**Exercise.** A metal is computed with Fermi-Dirac occupations at smearing energy $\tau=k_BT$. You want its zero-temperature energy to within 1 meV per formula unit. You can report the free energy $F=E-\tau S$ or the average $A=(E+F)/2$, where $E$ is the internal energy and $S$ the entropy divided by $k_B$.

The figure shows model bands, not a particular material. The smearing lines are leading-order estimates for a density of states $g$ that is smooth or has a kink of assumed strength at the Fermi level $\mu_0$. The mesh errors come from a tight-binding band. Combine them as a guide to scale, adding sizes as the worst case.

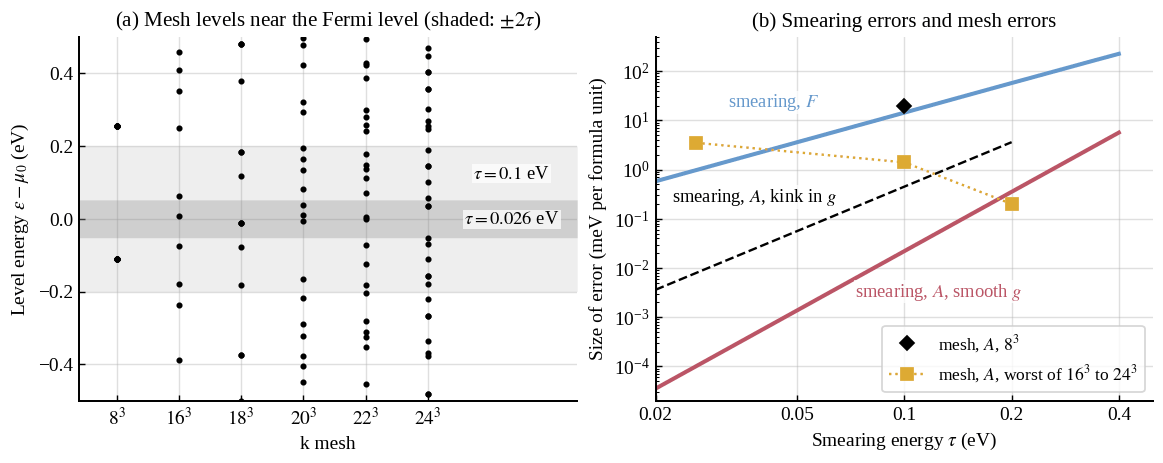

1. At which of the three $\tau$ marked by yellow squares does $A$ meet the target for smooth $g$? Would $F$ do there?
2. Now let $g$ have the kink. At which of these $\tau$ does the target require the smallest improvement of the mesh?
3. Use the $18^3$ column to explain why low $\tau$ demands a finer mesh.

**Solution.**

1. Only at 0.2 eV. The square and the red line give about $0.2+0.35=0.55$ meV. At the other two $\tau$ the square alone exceeds 1 meV. At 0.026 eV the red line lies more than four decades below it, so smearing is negligible and the mesh is everything. $F$ fails at 0.2 eV: the blue line is near 60 meV.

2. At 0.1 eV. The dashed line takes about 0.45 meV, leaving 0.55 meV for the mesh, whose error must fall by a factor $1.4/0.55\approx2.5$. At 0.026 eV the kink costs almost nothing, but the mesh error must fall about 3.5-fold. At 0.2 eV the kink alone exceeds the target, and no mesh can repair that.

3. Occupations change mainly within the shaded $\pm2\tau$. For $\tau=0.1$ eV this window holds five distinct $18^3$ levels; for 0.026 eV, just one. A single level is a poor sample of $g$, so the energy depends on where it happens to fall.